## Problem: an overcorrected line width on a moving-range chart

A model lithography process prints one resist line width per lot, with a target of 45 nm. The deviation from target in lot $t$ is $y_t=u_t+w_t$, where $u_t$ is the controller's offset and $w_t$ is a drift.

- The drift obeys $w_t=w_{t-1}+e_t$. The steps $e_t$ are independent Gaussians of mean zero and assumed standard deviation $\sigma_e$ = 1.5 nm.
- The controller sets $u_t=u_{t-1}-g\,y_{t-1}$ with gain $g$ = 1.4.
- The deviations are stationary.

An individuals chart is centred on the target. Its limits lie at $\pm3\hat\sigma$, where $\hat\sigma=\overline{MR}/d_2$ and $\overline{MR}$ is the mean of $|y_t-y_{t-1}|$ over a long baseline. The constant $d_2$ makes $\hat\sigma$ unbiased for independent Gaussian data.

Find the long-baseline limits, the alarm probability per point, and the expected number of alarms in 10000 later lots with the limits held fixed.

## Solution, in office hours

**Student:** The controller acts on every lot. Why should there be a simple correlation at all?

**Lecturer:** Subtract successive deviations:

$$y_t-y_{t-1}=-g\,y_{t-1}+e_t\quad\Rightarrow\quad y_t=f\,y_{t-1}+e_t,\qquad f=1-g .$$

This is a first-order autoregression with $f$ = −0.4. Given $y_{t-1}$, the expected next deviation is $f\,y_{t-1}$, which has the opposite sign. That is the overcorrection.

**Student:** Then the spread of the line width is $\sigma_e$?

**Lecturer:** No, part of the last deviation is carried over. Let $s$ be the stationary standard deviation of $y_t$. Since $e_t$ is independent of $y_{t-1}$,

$$s^2=f^2s^2+\sigma_e^2\quad\Rightarrow\quad s=\frac{\sigma_e}{\sqrt{1-f^2}} .$$

Here $s$ = 1.5 nm / 0.9165 = 1.637 nm.

**Student:** The chart estimates a standard deviation. Doesn't a long baseline make it find $s$?

**Lecturer:** Test that on the difference $D_t=y_t-y_{t-1}$. Multiplying the autoregression by $y_{t-1}$ and averaging gives a covariance $fs^2$ between neighbours, so

$$\operatorname{Var}D_t=s^2+s^2-2fs^2=2s^2(1-f).$$

A Gaussian of mean zero and standard deviation $\sigma_D$ has

$$E|D|=\frac{2}{\sigma_D\sqrt{2\pi}}\int_0^\infty x\,e^{-x^2/2\sigma_D^2}\,dx=\sigma_D\sqrt{\frac{2}{\pi}} .$$

With $\sigma_D=s\sqrt{2(1-f)}$ this becomes

$$E|D_t|=2s\sqrt{\frac{1-f}{\pi}} .$$

**Student:** And $d_2$?

**Lecturer:** Set $f=0$. Unbiasedness then requires $E|D_t|/d_2=s$, so $d_2=2/\sqrt\pi$.

**Student:** You have an expectation, but the chart has one average over dependent ranges. Why may you equate them?

**Lecturer:** The covariance at lag $k$ is $f^ks^2$, which tends to zero because $|f|<1$. A stationary Gaussian sequence with that property is ergodic, so the long-run average of $|D_t|$ tends to its expectation. Therefore

$$\hat\sigma\to\frac{E|D_t|}{d_2}=s\sqrt{1-f} .$$

The mean moving range tends to 2.185 nm, and $\hat\sigma$ tends to 1.936 nm. The limits lie 5.81 nm from the target:

| Chart line | Line width (nm) |
|---|---|
| Upper limit | 50.81 |
| Centre | 45 |
| Lower limit | 39.19 |

**Student:** I expected negative correlation to cancel something and narrow the limits.

**Lecturer:** It would reduce the variance of a sum of neighbours. In a difference, the term $-2fs^2$ is positive when $f<0$. Neighbours tend to lie on opposite sides of the target, their ranges grow, and the limits widen by the factor $\sqrt{1-f}$ = 1.183 relative to $\pm3s$.

**Student:** Now the alarms. Don't I need the joint distribution of the lots?

**Lecturer:** Not for the probability at one point. Each $y_t$ is Gaussian with standard deviation $s$, and the limits are fixed at $\pm3s\sqrt{1-f}$. With $\Phi$ the standard normal distribution function,

$$p=P\!\left(|y_t|>3s\sqrt{1-f}\right)=2\,\Phi\!\left(-3\sqrt{1-f}\right).$$

The nanometres cancel in the argument, which is −3.550, and $p$ = 3.86 × 10⁻⁴. Limits at $\pm3s$ would give $2\Phi(-3)$ = 0.00270, larger by a factor of 7.00.

**Student:** But alarms in neighbouring lots are dependent. Can I still multiply by the number of lots?

**Lecturer:** For the expected count, yes: expectations add whether or not the events are independent. In 10000 lots the expected count is 3.86, against 27.0 with limits at $\pm3s$.

**Student:** So the quieter chart doesn't show that the process is better controlled?

**Lecturer:** Write the spread in terms of the gain: $s=\sigma_e/\sqrt{g(2-g)}$. It is smallest at $g=1$, where it equals $\sigma_e$. Your gain raises it from 1.5 nm to 1.64 nm, while the alarm probability $2\Phi(-3\sqrt g)$ falls. The chart is quieter although the line width varies more.

How does the chart's long-baseline estimate $\hat\sigma$ compare with the true spread $s$ as the gain changes? The plot shows both against $g$, with $\sigma_e$ held at 1.5 nm. The curves cross at $g=1$, where $s$ is smallest; at lower gain the chart underestimates the spread, and at higher gain, yours included, it overestimates it.

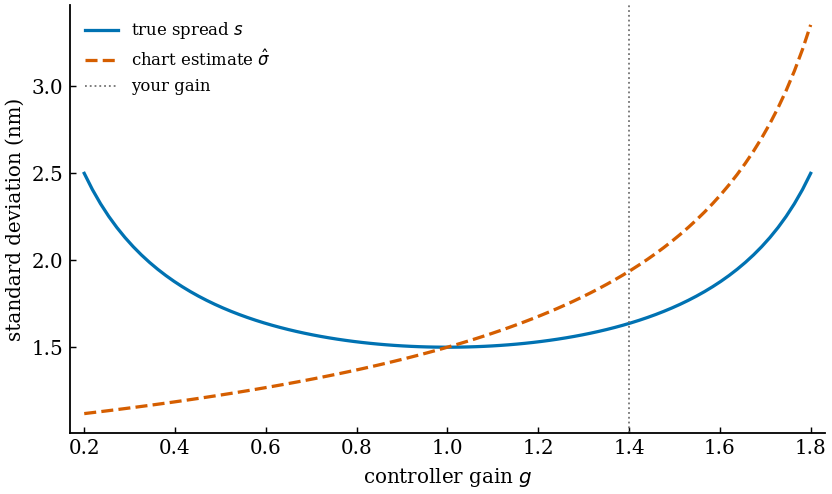

